# Rate constants of SiH₂Cl₂/HCl epitaxy from growth rates

## Problem

Silicon grows at 850 °C by SiH₂Cl₂ → Si + $n$ HCl, with $n=2$. The deposition flux is modelled as $J=k_fC_{\mathrm{Si},s}-k_rC_{\mathrm{HCl},s}$. Here $C_\mathrm{Si}$ and $C_\mathrm{HCl}$ are the bulk number densities of SiH₂Cl₂ and HCl, and $s$ marks surface values. Take a steady state, an ideal isothermal gas, reactants dilute in the carrier, and no gas-phase reaction.

Assumed model parameters are the mass-transfer coefficients $h_\mathrm{Si}$ = 10 cm/s and $h_\mathrm{HCl}$ = 15 cm/s, with a common scale uncertainty of 10 %, and the solid's atom density $N$ = 5 × 10²² cm⁻³.

The growth rates $G=J/N$ below, made for this exercise, have independent standard errors $\sigma$ = 0.01 nm/s. The SiH₂Cl₂ pressure is $p_\mathrm{Si}$ = 40 Pa; treat pressures and temperature as error-free.

| HCl pressure $p$ (Pa) | $G$ (nm/s) |
|---|---|
| 10 | 0.84 |
| 20 | 0.66 |
| 30 | 0.51 |
| 40 | 0.33 |
| 50 | 0.17 |

Find $k_f$, $k_r$ and the HCl pressure $p^*$ at which growth stops, with their errors.

## Solution

**1. Forward model.** Precursor diffuses inward and HCl outward:

$$J=h_\mathrm{Si}(C_\mathrm{Si}-C_{\mathrm{Si},s}),\qquad nJ=h_\mathrm{HCl}(C_{\mathrm{HCl},s}-C_\mathrm{HCl}).$$

Eliminating the surface densities from the rate law gives

$$J=\frac{k_fC_\mathrm{Si}-k_rC_\mathrm{HCl}}{D},\qquad D=1+x+y,$$

with $x=k_f/h_\mathrm{Si}$ and $y=nk_r/h_\mathrm{HCl}$. By the ideal-gas law, $G=A-Bp$, where

$$a\equiv\frac{k_f}{D}=\frac{Nk_BT\,A}{p_\mathrm{Si}},\qquad b\equiv\frac{k_r}{D}=Nk_BT\,B.$$

**2. Fit.** With bars for means and $S=\sum_i(p_i-\bar p)^2$, least squares gives

$$B=-\frac1S\sum_i(p_i-\bar p)G_i,\qquad A=\bar G+B\bar p.$$

Thus $A$ = 1.003 nm/s and $B$ = 0.0167 nm/(s Pa), so $a$ = 1.94 cm/s and $b$ = 1.29 cm/s.

**3. Inversion.** Inserting $k_f=aD$ and $k_r=bD$ into the definition of $D$ yields

$$D=\left(1-\frac{a}{h_\mathrm{Si}}-\frac{nb}{h_\mathrm{HCl}}\right)^{-1}.$$

Positive rate constants require a positive bracket, which the data satisfy: $D$ = 1.58. Hence

- $k_f$ = **3.07 cm/s**, with $x$ = 0.307;
- $k_r$ = **2.05 cm/s**, with $y$ = 0.273;
- $p^*=A/B=p_\mathrm{Si}k_f/k_r$ = **60.1 Pa**, independent of the transfer coefficients.

The HCl pressure $p$ is varied in the figure at fixed $p_\mathrm{Si}$ = 40 Pa and 850 °C, and the growth rates fall along the fitted line $G=A-Bp$. The steeper line is the rate that the same $k_f$ and $k_r$ would give if the surface densities equalled the bulk ones, larger in magnitude by the factor $D$ = 1.58. Both lines cross zero at $p^*$ = 60.1 Pa, so transport slows growth and etching without moving the boundary between them.

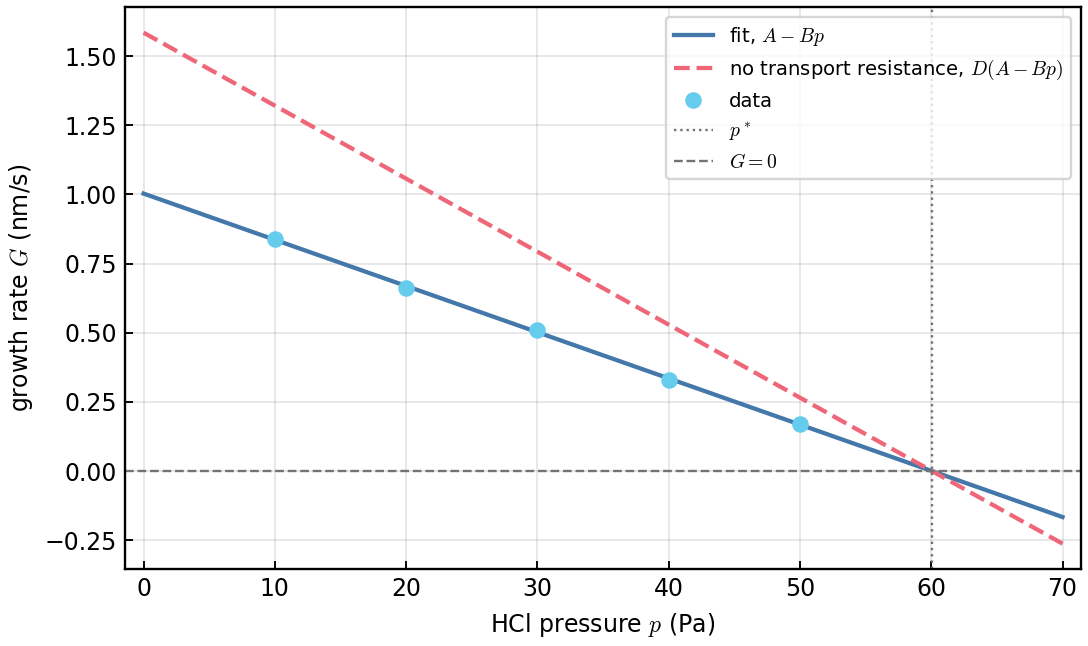

**4. Random errors.** To first order, at fixed transfer coefficients, $\delta\ln D=x\,\delta\ln A+y\,\delta\ln B$. Each result $q$ therefore obeys $\delta\ln q=\alpha\,\delta\ln A+\beta\,\delta\ln B$, with the coefficients tabulated below.

Because $\sum_i(p_i-\bar p)=0$, the estimates $\bar G$ and $B$ are uncorrelated, with variances $\sigma^2/5$ and $\sigma^2/S$. Substituting $\delta A=\delta\bar G+\bar p\,\delta B$ gives

$$\left(\frac{\sigma_q}{q}\right)^2=\sigma^2\left[\frac{\alpha^2}{5A^2}+\frac1S\left(\frac{\alpha\bar p}{A}+\frac{\beta}{B}\right)^2\right].$$

| $q$ | $\alpha$ | $\beta$ | $\sigma_q/q$ (%) |
|---|---|---|---|
| $k_f$ | $1+x$ | $y$ | 1.8 |
| $k_r$ | $x$ | $1+y$ | 2.7 |
| $p^*$ | $1$ | $-1$ | 1.0 |

**5. Systematic errors.** A common relative error $\varepsilon$ in all growth rates shifts $\ln q$ by $(\alpha+\beta)\varepsilon$. It is amplified by $D$ in both rate constants and cancels in $p^*$.

A common relative error $\eta$ in the transfer coefficients changes $D$ at fixed $a$ and $b$:

$$\delta\ln k_f=\delta\ln k_r=-(x+y)\eta=-(D-1)\eta.$$

The assumed uncertainty contributes 5.8 %, more than either random error. Adding these independent contributions in quadrature gives the model's rate constants as $k_f$ = 3.07 ± 0.19 cm/s and $k_r$ = 2.05 ± 0.13 cm/s. Growth turns into etching above $p^*$ = 60.1 ± 0.6 Pa.